APPENDIX. LOGARITHMIC SUSCEPTIBILITY FOR PERIODICALLY DRIVEN ESCAPE

1. Premises and conventions

An overdamped coordinate x(t) obeys

γ ẋ = −U′(x) + A cos Ωt + ξ(t), (1)

with constant friction coefficient γ, amplitude A ≥ 0 and Gaussian white noise of zero mean and correlation ⟨ξ(t)ξ(t′)⟩ = 2γkT δ(t − t′). Here k is the Boltzmann constant, a dot is a time derivative and a prime on U is a derivative in x. The smooth potential U has a minimum at a and a maximum at b > a, with no other stationary point between them. The curvatures are κ = U″(a) > 0 and λ = −U″(b) > 0, and the barrier is ΔU = U(b) − U(a). Beyond b the potential falls, and an absorbing point lies at a fixed distance past b. To the left of a the potential confines the coordinate.

The period-averaged escape rate is k̄, and k₀ is its value at A = 0. Two limits are treated:

(i) kT → 0 at fixed A, followed by an expansion to first order in A. This gives the activation energy R = −lim kT ln k̄.
(ii) kT → 0 at fixed A/kT. This gives the rate including its prefactor.

2. The activation energy

By the Freidlin–Wentzell theorem for weak Gaussian noise, R is the minimum of the action

S[x] = (1/4γ) ∫ (γẋ + U′(x) − A cos Ωt)² dt (2)

over paths, unlimited in duration, from the stable periodic orbit near a to the unstable periodic orbit near b.

For A = 0, expanding the square gives

S = ΔU + (1/4γ) ∫ (γẋ − U′)² dt. (3)

The minimum is therefore ΔU, reached on the undriven optimal path x₀, which satisfies

γ ẋ₀ = U′(x₀), x₀(−∞) = a, x₀(+∞) = b. (4)

Every shifted path x₀(t − t₀) has the same action. The drive removes this degeneracy.

For small A, take the optimal path to have the form x = x₀(t − t₀) + A y(t) + O(A²), where y and ẏ are bounded and the bracket in (2) decays exponentially at both ends. The decay holds because the path joins the two periodic orbits, on which the bracket is zero. With (4), the bracket equals

2γẋ₀ + A (γẏ + U″(x₀) y − cos Ωt) + O(A²),

and the action becomes

S = ΔU + A ∫ ẋ₀ (γẏ + U″(x₀) y − cos Ωt) dt + O(A²). (5)

Differentiating (4) gives γẍ₀ = U″(x₀)ẋ₀. The terms in y thus combine into the total derivative d(γẋ₀y)/dt, whose integral vanishes because ẋ₀ → 0 at both ends. What remains at first order is −A ∫ ẋ₀(t − t₀) cos Ωt dt, which is minus the work of the drive along the undriven path.

Define the logarithmic susceptibility as the Fourier transform of the velocity on that path:

χ(Ω) = ∫ ẋ₀(t) exp(iΩt) dt, integrated from −∞ to ∞. (6)

Shifting the integration variable by t₀ gives

∫ ẋ₀(t − t₀) cos Ωt dt = Re[exp(iΩt₀) χ(Ω)] = |χ| cos(Ωt₀ + arg χ). (7)

The action is lowest when the cosine equals 1, so that

R = ΔU − A|χ(Ω)| + O(A²). (8)

3. The period-averaged rate

Now hold α = A/kT fixed as kT → 0. The probability density ρ(x,t) obeys the Fokker–Planck equation

γ ∂ρ/∂t = ∂/∂x [(U′ − A cos Ωt)ρ] + kT ∂²ρ/∂x². (9)

Put ρ = N exp(−U/kT) G(x,t). With subscripts for partial derivatives, substitution gives

γG_t = −U′G_x + αU′ cos(Ωt) G + kT [G_xx − α cos(Ωt) G_x], (10)

and the probability current is

J = −(kT/γ) N exp(−U/kT) [G_x − α cos(Ωt) G]. (11)

Escape is exponentially slow in ΔU/kT. On the time scale of one period the density in the well is therefore quasi-stationary, and G is periodic in t.

Well. At x = a the leading part of (10) is G_t = 0, so G(a) is constant and can be set to 1. The density is concentrated within a distance of order √(kT/κ) from a. Gaussian normalisation then gives N = √(κ/2πkT) exp(U(a)/kT).

Slope between a and b. To leading order, (10) is the first-order equation

γG_t + U′G_x = αU′ cos(Ωt) G. (12)

Its characteristics satisfy γẋ = U′ and are the undriven optimal paths x₀(t − t₀). Along each of them d(ln G)/dt = α ẋ₀(t − t₀) cos Ωt. Integration from the well, where ln G = 0, up to the neighbourhood of b gives, by (7),

ln G → α|χ| cos(Ωt₀ + arg χ). (13)

At a fixed position x, t₀ equals t minus a constant, so t₀ runs through one period as t does. The period average of G on approach to the barrier top is

Ḡ = (1/2π) ∫ exp(α|χ| cos φ) dφ = I₀(α|χ|), φ from 0 to 2π, (14)

where I₀ is the modified Bessel function of order zero.

Barrier top. Set x = b + z√(kT), so that U′ = −λz√(kT) to leading order. Equation (10) becomes

γG_t = λzG_z + G_zz + O(√(kT)). (15)

Averaging over a period removes the left side, since G is periodic:

Ḡ_zz + λzḠ_z = 0. (16)

For z → −∞, matching to (14) requires Ḡ → I₀(α|χ|). Beyond b, the characteristics of (12) start at the absorbing point and carry G = 0 towards b, so Ḡ → 0 for z → +∞. The solution has the slope

Ḡ_z = −I₀(α|χ|) √(λ/2π) exp(−λz²/2). (17)

At z = 0 the first term of (11) exceeds the second by a factor of order 1/√(kT). Inserting N and (17) into it gives the mean current, which equals the rate because the well population is normalised to 1:

k̄ = k₀ I₀(A|χ(Ω)|/kT), k₀ = [√(κλ)/(2πγ)] exp(−ΔU/kT). (18)

For large argument v, I₀(v) ~ exp(v)/√(2πv), so kT ln(k̄/k₀) divided by A|χ| tends to 1. The linear reduction in (8) is recovered.

4. The cubic potential

Let a = 0, b = L, q = x/L and

U = κL² (q²/2 − q³/3). (19)

Then ΔU = κL²/6 and λ = κ. With τ = γ/κ, s = t/τ and ω = Ωτ, equation (4) reads dq/ds = q(1 − q). Choosing q = 1/2 at s = 0 gives

q = 1/(1 + exp(−s)), dq/ds = 1/[4 cosh²(s/2)]. (20)

Use q as the integration variable in (6). Since exp(s) = q/(1 − q),

χ/L = ∫ q^(iω) (1 − q)^(−iω) dq = Γ(1 + iω) Γ(1 − iω), q from 0 to 1, (21)

by Euler's beta integral with Γ(2) = 1. The reflection formula Γ(1 + p)Γ(1 − p) = πp/sin(πp), taken at p = iω, yields

χ(Ω) = L πω/sinh(πω), ω = Ωτ. (22)

This is real and positive, so |χ| = χ. In units κ = L = 1 it is the susceptibility πω/sinh(πω) of U = q²/2 − q³/3.

The static limit can be checked directly. A constant force A changes the barrier of (19) to (κL²/6)[1 − 4(A/κL)]^(3/2), whose first-order change is −AL. Equation (22) gives χ → L for ω → 0, in agreement with (8).

5. Illustration: silica bead in a modulated optical trap

Consider a model silica bead at T = 300 K, with assumed radius r = 250 nm, in a liquid of assumed viscosity η = 0.001 kg/(m s). Stokes' law for a no-slip sphere in an unbounded liquid at low Reynolds number gives γ = 6πηr = 4.71 × 10⁻⁹ kg/s.

The trap potential along the escape direction is modelled by (19), with an assumed distance L = 300 nm from minimum to barrier top and an assumed barrier ΔU = 10 kT. Hence κ = 6ΔU/L² = 2.76 × 10⁻⁶ N/m and τ = γ/κ = 1.71 ms. The modulation is modelled as a uniform force of assumed amplitude A = 3.0 × 10⁻¹⁴ N at f = 50 cycles per second, so Ω = 2πf.

The results of the leading-order formulas are:

ω = Ωτ = 0.536
|χ| = 194 nm
A|χ|/kT = 1.41
k₀ = 0.00423 s⁻¹
k̄/k₀ = I₀(A|χ|/kT) = 1.56
k̄ = 0.00660 s⁻¹

In the limit ω → 0 with the same amplitude, |χ| = L and the enhancement factor is 2.58. The finite relaxation time of the model bead thus lowers the enhancement from 2.58 to 1.56.

The enhancement factor k̄/k₀ at finite modulation frequency is compared with its limit for ω → 0, at the fixed amplitude A = 3.0 × 10⁻¹⁴ N and with the bead and trap parameters given above. It starts close to the limiting value 2.58, has dropped to 1.56 at f = 50 cycles per second, and approaches 1 at higher frequencies, where the modulation hardly changes the mean escape rate.

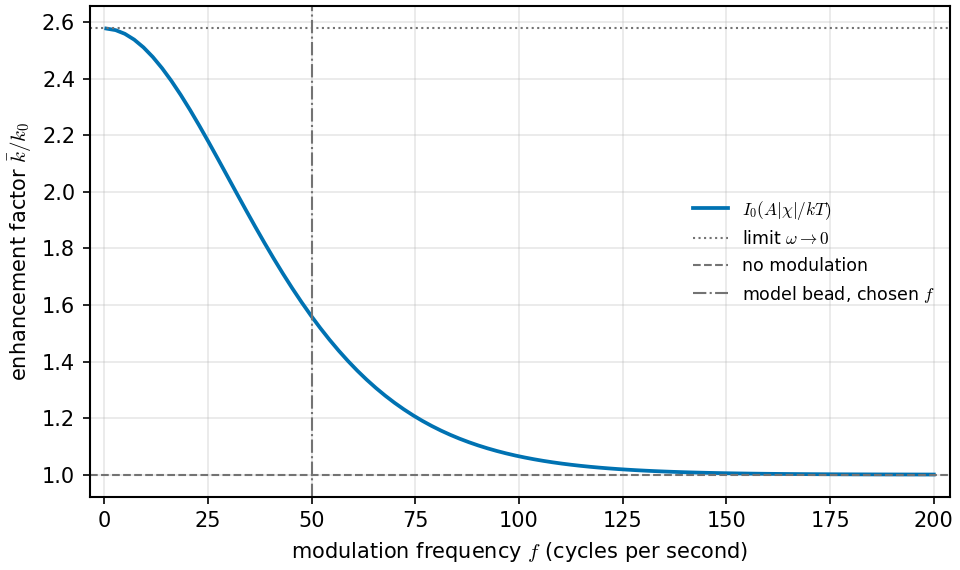

